# Appendix A. Limits and scaling of the augmented spherical wave integrals

## A.1 Two energies per channel

An augmented spherical wave is a solution of the Helmholtz equation, the envelope, whose partial waves are replaced inside each atomic sphere by solutions of the radial Schrödinger equation. We take a nonrelativistic electron of mass $m$, a sphere of radius $s$, and a real, local, spherical potential $v(r)$ no more singular than $1/r$. With $\Lambda=\hbar^2/2m$, the radial Hamiltonian of channel $l$ is

$$\hat h=-\frac{\Lambda}{r^2}\frac{d}{dr}r^2\frac{d}{dr}+\frac{\Lambda\,l(l+1)}{r^2}+v(r).$$

The envelopes have kinetic energy $\Lambda\kappa^2$ with $\kappa^2=-q^2\le0$. They are the Hankel and Bessel functions $H=q^{l+1}k_l(qr)$ and $J=q^{-l}i_l(qr)$, where the modified spherical Bessel functions are normalised by $k_0(t)=e^{-t}/t$ and $i_0(t)=\sinh t/t$. As $q\to0$ they tend to $(2l-1)!!/r^{l+1}$ and $r^l/(2l+1)!!$. Their Wronskian is $r^2(HJ'-JH')=1$ for every $q$.

The augmented functions $\tilde H$ and $\tilde J$ are regular solutions of $\hat h$, at energies $\epsilon_H$ and $\epsilon_J$, that join their envelopes with equal value and slope at $r=s$. The logarithmic derivatives $D_H=sH'/H$ and $D_J=sJ'/J$ fix the energies, and the values fix the amplitudes. We choose the nodeless solution for both, which for $l=1$ defines a 2p channel.

For $X,Y\in\{H,J\}$ let $S_{XY}=\int_0^s\tilde X\tilde Y r^2dr$ and $h_{XY}=\int_0^s\tilde X(\hat h\tilde Y)r^2dr$. Green's identity reduces the difference of the two mixed Hamiltonian integrals to a surface term:

$$h_{JH}-h_{HJ}=(\epsilon_H-\epsilon_J)S_{HJ}=\Lambda s^2\,(HJ'-JH')_{r=s}=\Lambda .$$

Hence

$$S_{HJ}=\frac{\Lambda}{\epsilon_H-\epsilon_J},\qquad h_{XY}=\epsilon_Y S_{XY}.\tag{A1}$$

## A.2 Dimensional analysis

As a model we assume the Coulomb potential of an effective charge $Z$, $v=-2\Lambda Z/(a_0r)$, with $a_0$ the Bohr radius. An added constant would shift both energies equally and leave the overlaps unchanged, so we set it to zero. The three lengths $s$, $1/q$ and $a_0/Z$ give two dimensionless parameters:

$$x=qs,\qquad g=Zs/a_0 .$$

With $\rho=r/s$, $E_s=\Lambda/s^2$ and $\eta=\epsilon/E_s$, the splitting takes the form

$$\epsilon_H-\epsilon_J=E_s\,\Delta(x,g),\qquad \Delta=\eta_H-\eta_J .$$

For a radial solution $u(\rho)$, the local logarithmic derivative $D=\rho u'/u$ obeys the Riccati equation

$$\rho\frac{dD}{d\rho}=l(l+1)-2g\rho-\eta\rho^2-D(D+1).\tag{A2}$$

The nodeless solution with a prescribed surface value $D$ is the lowest state of a Sturm–Liouville problem, so

$$\eta(D,g)=\min_u\frac{\int_0^1[\rho^2u'^2+l(l+1)u^2-2g\rho u^2]\,d\rho-D\,u(1)^2}{\int_0^1\rho^2u^2d\rho}.\tag{A3}$$

The Hellmann–Feynman theorem then gives

$$\frac{\partial\eta}{\partial D}=-\frac1n,\qquad n=\frac{\int_0^1\rho^2u^2d\rho}{u(1)^2},\qquad \frac{\partial\eta}{\partial g}=-2\langle\rho^{-1}\rangle,\tag{A4}$$

where the average has weight $\rho^2u^2$. The Wronskian reads $sH(s)J(s)(D_J-D_H)=1$ with positive $H$ and $J$, so $D_J>D_H$. Since $\eta$ falls with $D$, it follows that $\Delta>0$.

The three overlaps are

$$S_{HJ}=\frac{s^2}{\Delta},\qquad S_{HH}=s^3H(s)^2n_H,\qquad S_{JJ}=s^3J(s)^2n_J .\tag{A5}$$

At fixed $x$ and $g$ they scale as $s^2$, $s^{1-2l}$ and $s^{2l+3}$, and each Hamiltonian integral carries a further factor $s^{-2}$. The two energies fix the mixed overlap; the diagonal overlaps require in addition the slopes of $\eta(D)$ at $D_H$ and $D_J$. The Cauchy–Schwarz inequality bounds the normalised overlap:

$$C^2=\frac{S_{HJ}^2}{S_{HH}S_{JJ}}=\frac{(D_J-D_H)^2}{\Delta^2n_Hn_J}<1 .\tag{A6}$$

From here on $l=1$ unless $l$ is written out. The envelopes are then $H=(1+qr)e^{-qr}/r^2$ and $J=(qr\cosh qr-\sinh qr)/(q^3r^2)$, with

$$D_H=-2-\frac{x^2}{1+x},\qquad D_J=-2+\frac{x^2\sinh x}{x\cosh x-\sinh x}.\tag{A7}$$

At $\eta=-p^2$ the regular solution is $u=\rho e^{-p\rho}M(2-g/p,4,2p\rho)$, with $M$ Kummer's function, and its surface value of $D$ is

$$D=1-p+\Big(p-\frac g2\Big)\frac{M(3-g/p,5,2p)}{M(2-g/p,4,2p)}.\tag{A8}$$

## A.3 The envelope parameter

### Small $x$

The envelopes satisfy (A2) with $g=0$ and $\eta=-x^2$, so their surface values obey $x\,dD/dx=x^2+l(l+1)-D(D+1)$. At $x=0$ the two roots are

$$D_H=-l-1,\qquad D_J=l .$$

Inserting $D=D_0+d\,x^2$ gives $d=1/(2D_0+3)$, which is $1/(2l+3)$ for $J$ and, when $l\ge1$, $-1/(2l-1)$ for $H$. The equation linearised about $-l-1$ also admits a term $x^{2l+1}$. This term is the leading correction for $l=0$, where $D_H=-1-x$, and it is cubic for $l=1$:

$$D_H=-2-x^2+x^3+O(x^4),\qquad D_J=1+\frac{x^2}{5}+O(x^4).$$

By (A4), $\eta_H$ rises by $(x^2-x^3)/n_H$ and $\eta_J$ falls by $x^2/(5n_J)$. With $\Delta_0=\Delta(0,g)$ and both $n$ taken at $x=0$,

$$\Delta=\Delta_0+\Big(\frac1{n_H}+\frac1{5n_J}\Big)x^2-\frac{x^3}{n_H}+O(x^4).\tag{A9}$$

We define the crossover $x_c$ as the point where the quadratic term equals $\Delta_0$:

$$x_c^2=\frac{\Delta_0}{1/n_H+1/(5n_J)}.\tag{A10}$$

### Large $x$

For $x\to\infty$ at fixed $g$, (A7) gives $D_H=-x-1+O(1/x)$ and $D_J=x-1+1/x+1/x^2+O(x^{-3})$.

The Hankel energy approaches the hard-wall level $\eta_D$, at which $u(1)=0$. By (A4), $d(1/D)/d\eta=n/D^2$. At $\eta_D$ this equals $1/R$, with $R=u'(1)^2/\int_0^1\rho^2u^2d\rho$. Therefore

$$\eta_H=\eta_D-R/x+O(x^{-2}).$$

The Bessel energy falls without bound. Solving (A2) in powers of $1/p$ for the solution that grows outward gives, at the surface,

$$D=p-1+\frac{1-g}{p}+\frac{1-g/2}{p^2}+O(p^{-3}).$$

Equating this to $D_J$ yields $p=x+g/x+g/(2x^2)+O(x^{-3})$, so that $\eta_J=-x^2-2g-g/x+O(x^{-2})$. The splitting is

$$\Delta=x^2+2g+\eta_D+\frac{g-R}{x}+O(x^{-2}).\tag{A11}$$

To leading order $S_{HJ}=1/q^2$, independent of both radius and potential. With $n_H\simeq x^2/R$ and $n_J\simeq1/(2x)$, (A6) gives $C^2\simeq8R/x^3$. The two functions become orthogonal, because $\tilde J$ contracts into a surface layer of thickness $1/q$ in which $\tilde H$ tends to zero.

## A.4 The potential strength

### Small $g$

At $g=x=0$ the Bessel function is its own augmentation: $u\propto\rho^l$ and $\eta_J=0$. The augmented Hankel function is the spherical Bessel function $j_l(z\rho)$, with $\eta_H=z^2$. Since $D+l+1=zj_{l-1}(z)/j_l(z)$, $z$ is the first zero of $j_{l-1}$.

For $l=1$ this gives $z=\pi$, $n_H=1/2$ and $n_J=1/5$. Hence $\Delta_0=\pi^2$, $C^2=90/\pi^4$ and $x_c=\pi/\sqrt3$.

The first correction follows from (A4). For $u\propto\rho$, $\langle\rho^{-1}\rangle_J=5/4$. For $u=j_1(\pi\rho)$, partial integration gives

$$\int_0^\pi t\,j_1^2\,dt=\frac{\mathrm{Cin}(2\pi)-1}{2},\qquad\int_0^\pi t^2j_1^2\,dt=\frac\pi2,$$

where $\mathrm{Cin}(y)=\int_0^y(1-\cos t)\,dt/t$. Thus $\langle\rho^{-1}\rangle_H=\mathrm{Cin}(2\pi)-1$ and

$$\Delta_0=\pi^2-bg+O(g^2),\qquad b=2\,\mathrm{Cin}(2\pi)-\tfrac92 .\tag{A12}$$

The coefficient is $b$ = 0.375. The attraction lowers $\eta_H$ faster than $\eta_J$ and so narrows the splitting.

### Large $g$

For $g\to\infty$ at fixed $x$, both energies approach the unconfined 2p level $-g^2/4$. Its orbital $u_0=\rho e^{-g\rho/2}$ has the norm $N=\int_0^\infty\rho^2u_0^2\,d\rho=24/g^5$ and the surface derivative $D_-=1-g/2$. A second solution at the same energy is $u_+=u_0\int_{4/g}^\rho dt/(t^2u_0^2)$, with surface derivative $D_+$. Their Wronskian and repeated partial integration give

$$\frac1W\equiv\frac1{D_+-D_-}=u_0(1)u_+(1)\simeq\frac1g\Big(1+\frac4g+\frac{20}{g^2}+\dots\Big),$$

so $W=g-4+O(1/g)$ and $D_+=g/2-3+O(1/g)$.

At $\eta=-g^2/4+\delta$, Green's identity reads $\rho^2(u_0u'-uu_0')=-\delta\int_0^\rho u_0u\,t^2dt$. To first order in $\delta$, and with the exponentially small tail of the norm dropped, the right side equals $-\delta N$ near the surface. There $u=u_0-\delta Nu_+$, and imposing the logarithmic derivative $D$ gives

$$\delta=\frac{g^5e^{-g}}{24}\,W\,\frac{D_--D}{D_+-D}.\tag{A13}$$

The difference between $D_H$ and $D_J$ is

$$\Delta\simeq\frac{g^5e^{-g}}{24}\,\frac{W^2(D_J-D_H)}{(D_+-D_H)(D_+-D_J)}=\frac{g^5e^{-g}}{6}(D_J-D_H)\Big[1+\frac{2(D_H+D_J+2)}{g}+O(g^{-2})\Big].$$

At $x=0$ this becomes

$$\Delta_0=\frac{g^5e^{-g}}{2}\Big[1+\frac2g+O(g^{-2})\Big].\tag{A14}$$

Equation (A13) is fractional linear in $D$, so the square of a chord slope equals the product of the slopes at its ends. By (A6), $C^2\to1$: the two augmented functions become proportional. Also $\Delta\propto D_J-D_H=3+6x^2/5+\dots$, so $x_c\to\sqrt{5/2}$.

### Crossovers

The unconfined orbital itself satisfies the Hankel condition when $D_-=D_H$, that is, at

$$g_*=6+\frac{2x^2}{1+x}.$$

Because $\eta$ falls with $D$, $\eta_H$ lies above the unconfined level for $g<g_*$ (the weak side) and below it for $g>g_*$ (the deep side). The Bessel energy lies below that level for every $g>0$, since $D_J\ge1>D_-$.

The expansion of (A13) requires $D_J\ll D_+\simeq g/2$. A sphere with $g\gg1$ therefore has three ranges of $x$. The splitting is nearly constant for $x\ll1$, proportional to $D_J-D_H\simeq2x$ for $1\ll x\ll g/2$, and given by (A11) for $x\gg g$.

The leading terms in the three limits, with $h_{HJ}=\Lambda\eta_J/\Delta$, are:

| Limit | $\Delta$ | $S_{HJ}/s^2$ | $h_{HJ}/\Lambda$ | $C^2$ |
|---|---|---|---|---|
| $g\to0$, $x=0$ | $\pi^2$ | $1/\pi^2$ | $-5g/(2\pi^2)$ | $90/\pi^4$ |
| $g\to\infty$, $x=0$ | $g^5e^{-g}/2$ | $2e^g/g^5$ | $-e^g/(2g^3)$ | $1$ |
| $x\to\infty$, fixed $g$ | $x^2$ | $1/x^2$ | $-1$ | $8R/x^3$ |

## A.5 Angular momentum

At $g=x=0$ the splitting is $z^2$, where $z$ is the first zero of the cylinder Bessel function of order $\nu=l-\tfrac12$. For $l=0$ it is $\pi^2/4$. For large $\nu$, Bessel's equation near its turning point $t=\nu$ reduces to Airy's equation, $y''+2(t-\nu)y/\nu=0$. Hence $z\simeq\nu+\zeta(\nu/2)^{1/3}$, where $-\zeta$ is the first zero of $\mathrm{Ai}$ and $\zeta$ = 2.34. Then

$$\Delta_0\simeq\nu^2\big(1+2^{2/3}\zeta\,\nu^{-2/3}\big),$$

and $S_{HJ}$ falls as $s^2/l^2$.

The nodeless Coulomb orbital $\rho^le^{-g\rho/(l+1)}$ has $D=l-g/(l+1)$. At $x=0$ the crossover therefore generalises to $g_*=(l+1)(2l+1)$, and at fixed $g$ every channel of sufficiently high $l$ is on the weak side.

## A.6 A model O 2p channel in rutile

The compiled lattice constants of rutile TiO₂ are $a$ = 4.59308 Å and $c$ = 2.95889 Å (Burdett 1987). We share the cell volume $a^2c$ among an assumed number of 6 equal spheres, which gives $s$ = 1.35 Å and $E_s$ = 2.08 eV. For the oxygen sphere we assume $Z$ = 4, and for the envelope we assume $\Lambda q^2$ = 0.2 eV. All the results below belong to this model.

The parameters are $g$ = 10.2 and $x$ = 0.310. Equating (A8) to (A7), and using (A1), (A5) and (A6), gives:

| Quantity | Value |
|---|---|
| $\epsilon_H$ | −55.48 eV |
| $\epsilon_J$ | −61.21 eV |
| $\epsilon_H-\epsilon_J$ | 5.74 eV |
| $S_{HJ}$ | 0.664 Å² |
| $S_{HH}$ | 1.92 Å⁻¹ |
| $S_{JJ}$ | 0.254 Å⁵ |
| $h_{HJ}$ | −40.65 eV Å² |
| $h_{JH}$ | −36.84 eV Å² |
| $C^2$ | 0.908 |

The two mixed Hamiltonian integrals differ by $\Lambda$ = 3.81 eV Å².

At $x=0$ the slopes are set by $n_H$ = 2.73 and $n_J$ = 0.498. Equation (A10) gives $x_c$ = 1.87, which corresponds to $\Lambda q^2$ = 7.29 eV. The channel lies in the small-$x$ regime: setting $q=0$ lowers the splitting by 2.4%. With $\eta_D$ = −25.08 and $R$ = 7.02, the two expansions compare with the full solution as follows.

| $x$ | $\Delta$ | Small $x$, (A9) | Large $x$, (A11) |
|---|---|---|---|
| 0 | 2.696 | 2.696 | – |
| 0.310 | 2.762 | 2.759 | – |
| 1 | 3.281 | 3.098 | – |
| 3 | 8.302 | – | 5.461 |
| 10 | 95.99 | – | 95.71 |

The crossover in potential strength is at $g_*$ = 6.15, or $Z$ = 2.40 at this radius. The 2p channel is on the deep side, with $\epsilon_H$ below the unconfined level of −54.42 eV. At $x=0$, the channels with $l\ge2$ in the same sphere have $g_*\ge15$ and are on the weak side.

The plot below shows the splitting $\Delta_0$ against $g$ for $l=1$ and $x=0$, found by minimising (A3) over polynomials, together with the expansions (A12) and (A14). On the weak side the splitting declines slowly from $\pi^2$, and beyond the crossover, which is at $g_*=6$ for $x=0$, it turns over into an exponential fall. The model channel, at $g$ = 10.2, lies well below the small-$g$ curve and close to the large-$g$ one.

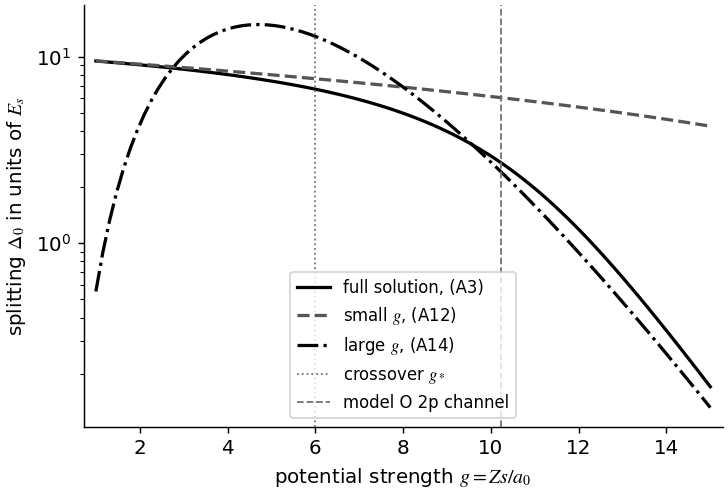

The next table gives the dependence on $g$ at $x=0$. The entry at $g=1$ comes from minimising (A3) over polynomials, and the others come from (A8).

| $g$ | $\Delta_0$ | Small $g$, (A12) | Large $g$, (A14) |
|---|---|---|---|
| 1 | 9.48 | 9.49 | – |
| 6 | 6.69 | 7.62 | 12.8 |
| 10.2 | 2.70 | 6.03 | 2.41 |
| 15 | 0.170 | – | 0.132 |
| 30 | 1.27 × 10⁻⁶ | – | 1.21 × 10⁻⁶ |

Finally, a change of radius at fixed $Z$ and $q=0$ acts through both $E_s\propto s^{-2}$ and $g\propto s$. By (A4),

$$\gamma\equiv\frac{d\ln(\epsilon_H-\epsilon_J)}{d\ln s}=-2-\frac{2g}{\Delta_0}\big(\langle\rho^{-1}\rangle_H-\langle\rho^{-1}\rangle_J\big).$$

This exponent is $-2-bg/\pi^2+O(g^2)$ for small $g$ and $3-g+O(1/g)$ for large $g$. For the model channel $\gamma$ = −5.82. By (A1), $S_{HJ}$ has the opposite exponent: compressing the sphere widens the splitting and reduces the mixed overlap, with their product fixed at $\Lambda$.